# Straight-through calibration near half-wave

**Setup.** No sample. Polariser at 0, analyser at angle $a$ with $|a|<90^\circ$, compensator fast axis at $C$, rotating uniformly. Premises: monochromatic collimated light, ideal polarisers, lossless linear retarder of retardance $d$, linear detector. $r$ = (unsigned 4C amplitude)/(DC level).

## Question

A model compensator has an assumed retardance $d_0=$ 170°. The analyser starts parallel, $a=0$, with no background. $d$ is inferred from $r$ on the branch $0<d<\pi$. Predict the shift of the inferred $d$ when one condition changes:

1. Source intensity is multiplied by $k>0$.
2. Wavelength rises by the fraction $x=$ 0.02.
3. Wavelength falls by the fraction $y=$ 0.1.
4. A constant background is added, equal to the fraction $b=$ 0.01 of the original DC level.
5. Analyser is turned to $a=$ 5°.

For 2 and 3, assume an optical path difference independent of wavelength, so $d\propto1/\lambda$.

## Result needed

Projecting the field on the fast and slow axes, then on the analyser:

$$t=\cos C\cos(C-a)+e^{-id}\sin C\sin(C-a)$$

$$|t|^2=\cos^2 a\,\cos^2\tfrac d2+\tfrac12\sin^2\tfrac d2+\tfrac12\sin^2\tfrac d2\,\cos(4C-2a)$$

The first two terms are the DC level, so

$$r=\frac{\sin^2(d/2)}{\sin^2(d/2)+2\cos^2 a\,\cos^2(d/2)},\qquad \frac{2r}{1-r}=\frac{\tan^2(d/2)}{\cos^2 a}.$$

Parallel case, $a=0$:

$$\boxed{\tan^2\frac d2=\frac{2r}{1-r}}$$

With $\varepsilon=\pi-d$, this reads $\tan^2(\varepsilon/2)=(1-r)/(2r)$. For small $\varepsilon$, $1-r\approx\varepsilon^2/2$: the information sits in the small difference $1-r$.

## Reasoning first

Primes mark inferred values; angles in formulas are in radians.

1. **Intensity: no shift.** $k$ multiplies both amplitude and DC level, and cancels.
2. **Longer wavelength: down.** $d=d_0/(1+x)$ moves away from $\pi$, so $r$ falls. Shift: $-d_0x/(1+x)$.
3. **Shorter wavelength: up, but folded.** $d=d_0/(1-y)=$ 188.89° has passed $\pi$. Since $d$ and $2\pi-d$ give the same $r$, the inferred value is $2\pi-d$. Shift: $2\pi-d_0/(1-y)-d_0$.
4. **Background: down.** DC grows, the amplitude does not: $r'=r/(1+b)$. Hence
$$\tan^2\frac{\varepsilon'}2=\tan^2\frac{\varepsilon}2+\frac b{2r},\qquad \varepsilon'^2\approx\varepsilon^2+2b$$
for small $\varepsilon$ and $b$. Shift: $\varepsilon-\sqrt{\varepsilon^2+2b}$.
5. **Analyser turned: up.** DC falls, the amplitude stays. Using the parallel formula gives $\tan(\varepsilon'/2)=\cos a\,\tan(\varepsilon/2)$. For small $\varepsilon$ and $a$, the shift is $+\varepsilon a^2/2$.

## Then calculation

Start: $r=$ 0.98492. Compute each new $r$, then invert the boxed formula.

| Change | new $r$ | predicted shift (°) | calculated shift (°) |
|---|---:|---:|---:|
| 1. intensity | 0.98492 | 0 | 0 |
| 2. longer wavelength | 0.97340 | -3.333 | -3.333 |
| 3. shorter wavelength | 0.98806 | 1.111 | 1.111 |
| 4. background | 0.97517 | -2.871 | -2.875 |
| 5. analyser | 0.98504 | 0.038 | 0.038 |

In change 3 the true retardance rises by 18.89°; the inferred shift is smaller because of the fold.

## At half-wave itself

Set $d=\pi$, so $r=1$ before any change.

- Analyser turned: $\cos(d/2)=0$ keeps $r=1$. No shift.
- Background: $\tan^2(\varepsilon'/2)=b/2$. The same $b$ lowers the inferred retardance by 8.09°. For small $b$ the error is $\sqrt{2b}$: a square-root response.

A small background lowers the inferred retardance most at half-wave; away from it, the error starts out proportional to $b$ and draws closer to the half-wave curve as $b$ grows. The curves show this lowering against $b$ for true retardances of 170°, 178° and 180°, with the analyser held parallel, $a=0$. On these logarithmic axes the square-root response has half the slope of the proportional one.

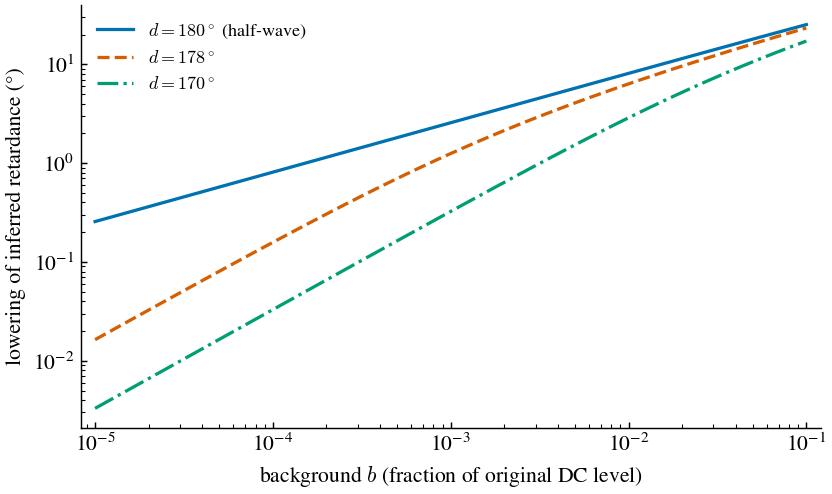

